\section*{Office hours: a metal seen through its pores}

\textbf{Student.} A porous metal layer bonds a chip to its heat spreader, and its pores are filled with a second metal. I want the conductivity of the solid metal itself. The data are one weighing and one heat-flow reading. Surely I need a micrograph too?

\textbf{Lecturer.} Let us see how far you get without one. This is a model layer, with readings made for the exercise and rounded as data are. With empty pores its density is $\rho=$ 5.45 $\pm$ 0.09 g/cm$^3$. With full pores its conductivity is $K=$ 92 $\pm$ 1.5 W/(m\,K). The errors are independent standard uncertainties. For the filler we assume $k_1=$ 40 W/(m\,K), and for the pore-free metal a density $\rho_s=$ 9.00 g/cm$^3$, both taken as free of error. Wanted are the metal's volume fraction $f_2$ and its conductivity $k_2$.

\textbf{Student.} The first is easy if filling leaves the metal in place and no pore empty:
\begin{equation}
f_2=\rho/\rho_s,\qquad f_1=1-f_2,\qquad \delta f_2=\delta\rho/\rho_s .
\end{equation}
That gives $f_2=$ 0.606 $\pm$ 0.010. But $K$ depends on the pore shapes.

\textbf{Lecturer.} It does, so we bound it. The premises are Fourier's law with isotropic phases, continuous temperature and normal flux at the interfaces, and a statistically homogeneous and isotropic layer, large compared with its pores. Let $\mathbf e=-\nabla T$ have volume mean $\mathbf E$. Dirichlet's principle says that $KE^2$ is the minimum of $\langle k e^2\rangle$ over curl-free fields $\mathbf e$ with that mean.

\textbf{Student.} You don't even know which phase conducts better.

\textbf{Lecturer.} The reading tells us. The trial field $\mathbf e=\mathbf E$ gives $K\le f_1k_1+f_2k_2$. If $k_2\le k_1$, then $K\le k_1$, which the reading contradicts. So $k_2>k_1$.

Now choose a comparison conductivity $k_0$, equal to that of one phase, and call the other phase $i$. Let a polarisation $\mathbf p$ equal $t\mathbf E$ in phase $i$ and zero elsewhere. In phase $i$,
\begin{equation}
(k_i-k_0)e^2-2\mathbf p\cdot\mathbf e+\frac{p^2}{k_i-k_0}
=\frac{|(k_i-k_0)\mathbf e-\mathbf p|^2}{k_i-k_0}.
\end{equation}
The right side has the sign of $k_i-k_0$. Hence the minimum over $\mathbf e$ of
\begin{equation}
\left\langle k_0e^2+2\mathbf p\cdot\mathbf e\right\rangle-\frac{f_i t^2E^2}{k_i-k_0}
\end{equation}
lies at or below $KE^2$ for $k_0=k_1$, and at or above it for $k_0=k_2$.

\textbf{Student.} And that minimum knows nothing of pore shapes?

\textbf{Lecturer.} Look at it in Fourier space. The fluctuating part of $\mathbf e$ points along the wavevector direction $\mathbf n$. Its best component is $-\mathbf n(\mathbf n\cdot\mathbf p_{\mathbf q})/k_0$, which contributes $-|\mathbf n\cdot\mathbf p_{\mathbf q}|^2/k_0$. Isotropy averages the squared cosine to $1/3$, and the variance of $\mathbf p$ is $f_1f_2t^2E^2$. Divided by $E^2$, the minimum is
\begin{equation}
k_0+2f_it-f_it^2\left[\frac{1}{k_i-k_0}+\frac{1-f_i}{3k_0}\right].
\end{equation}
For $k_0=k_1$ the bracket is positive, and we maximise over $t$. For $k_0=k_2$ it is negative, because $1/(k_2-k_1)\ge 1/k_2>f_2/(3k_2)$, and we minimise. Both times $t$ is the reciprocal of the bracket. These are the Hashin--Shtrikman bounds:
\begin{equation}
k_1+\frac{f_2}{\dfrac1{k_2-k_1}+\dfrac{f_1}{3k_1}}\;\le K\le\;
k_2+\frac{f_1}{\dfrac1{k_1-k_2}+\dfrac{f_2}{3k_2}} .
\end{equation}

\textbf{Student.} Then turn them round. The left one rises with $k_2$, so it caps $k_2$:
\begin{equation}
k_2\le k_{\max}=k_1+\left[\frac{f_2}{K-k_1}-\frac{f_1}{3k_1}\right]^{-1}.
\end{equation}
What if that bracket is negative?

\textbf{Lecturer.} Then there is no cap. As $k_2\to\infty$ the lower bound tends to $k_1(1+3f_2/f_1)$, here 224 W/(m\,K). Your reading is below that, so the cap exists. With empty pores, $k_1\to0$, the limit itself vanishes and a positive reading gives no cap. That is why the filled layer was measured.

For the right-hand bound, clear the fractions. With
\begin{equation}
b=(3-f_2)K-(3-2f_2)k_1,
\end{equation}
the condition becomes $2f_2k_2^2-bk_2-f_2k_1K\ge0$. The roots have a negative product, so one is positive, and
\begin{equation}
k_2\ge k_{\min}=\frac{b+S}{4f_2},\qquad S=\sqrt{b^2+8f_2^2k_1K}.
\end{equation}

\textbf{Student.} I get $k_{\min}=$ 136.3 and $k_{\max}=$ 159.6 W/(m\,K). But perhaps a cleverer proof would narrow the gap.

\textbf{Lecturer.} No, because each end has a structure that fits your data. Take a sphere with core conductivity $k_c$, shell conductivity $k_s$ and core volume fraction $c$, embedded in a medium of conductivity $K$ under a uniform gradient. With the outer radius as unit of length, and up to a common factor, the temperature is $r\cos\theta$ outside, $(Br+C/r^2)\cos\theta$ in the shell and $Ar\cos\theta$ in the core. If the outside field is to stay undisturbed, the interface conditions are
\begin{align}
B+C&=1, & k_s(B-2C)&=K,\\
A&=B+C/c, & k_cA&=k_s(B-2C/c).
\end{align}
Eliminating $A$, $B$ and $C$ gives
\begin{equation}
K=k_s+\frac{c}{\dfrac1{k_c-k_s}+\dfrac{1-c}{3k_s}} .
\end{equation}
Such a sphere is neutral: the medium outside cannot tell it from more medium. Replace the medium by scaled copies, down to vanishing size, until they fill space. The conductivity is still $K$. Metal shells attain the upper bound, and metal cores the lower one.

\textbf{Student.} So metal shells mean $k_2=k_{\min}$, metal cores mean $k_2=k_{\max}$, and my two readings can't tell which.

The two ends draw apart as $K$ rises. I have plotted $k_{\min}$ and $k_{\max}$ against $K$, with $f_2=$ 0.606 and $k_1=$ 40 W/(m\,K) held fixed. The vertical line marks my reading, $K=$ 92 W/(m\,K), and the piece of it between the curves is the interval left for $k_2$.

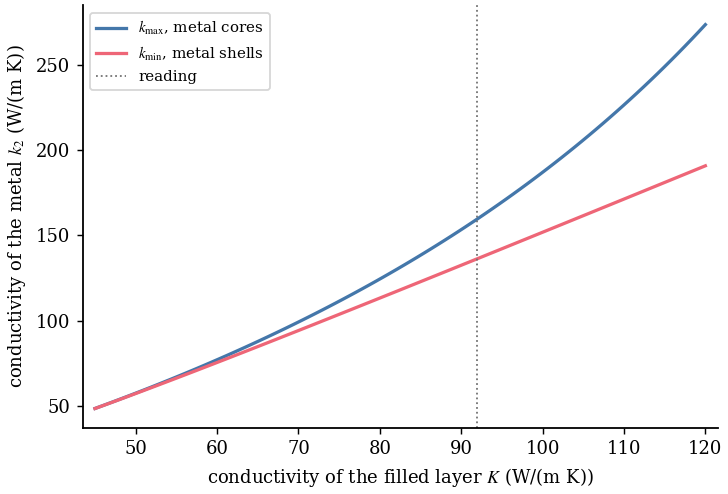

\textbf{Lecturer.} Right. Now carry the errors through.

\textbf{Student.} To first order, I differentiate the quadratic at its root:
\begin{equation}
\delta k_{\min}=\frac{[(3-f_2)k_{\min}+f_2k_1]\,\delta K-(2k_{\min}+K)(k_{\min}-k_1)\,\delta f_2}{S}.
\end{equation}
For the cap I differentiate the reciprocal:
\begin{equation}
\delta k_{\max}=(k_{\max}-k_1)^2\left[\frac{f_2\,\delta K}{(K-k_1)^2}-\left(\frac1{K-k_1}+\frac1{3k_1}\right)\delta f_2\right].
\end{equation}

\textbf{Lecturer.} Here $\delta K$ and $\delta f_2$ are signed errors. They are independent, so within each line you add the two contributions in quadrature.

\textbf{Student.} The factors on $\delta K$ are 1.93 and 3.21, so the cap is the more sensitive end. The results are
\begin{align}
k_{\min}&=\text{136.3}\pm\text{3.5}\ \text{W/(m\,K)},\\
k_{\max}&=\text{159.6}\pm\text{6.2}\ \text{W/(m\,K)}.
\end{align}
The width of the interval then has the two uncertainties added in quadrature.

\textbf{Lecturer.} Not so fast. Are those two errors independent?

\textbf{Student.} They come from the same readings. A high $K$ raises both ends, and a high $f_2$ lowers both.

\textbf{Lecturer.} So subtract the two lines first, and square afterwards. The width is 23.3 $\pm$ 2.8 W/(m\,K). Your quadrature would have given $\pm$ 7.1.

\textbf{Student.} Would a better heat-flow reading close the gap?

\textbf{Lecturer.} Set both errors to zero in your formulas. The uncertainties vanish, while $k_{\max}-k_{\min}$ remains. That part is ignorance of the structure, and here your micrograph can help. For this model layer, moving each end outward by one standard uncertainty, you may report $k_2$ between 133 and 166 W/(m\,K), with no pore shape assumed.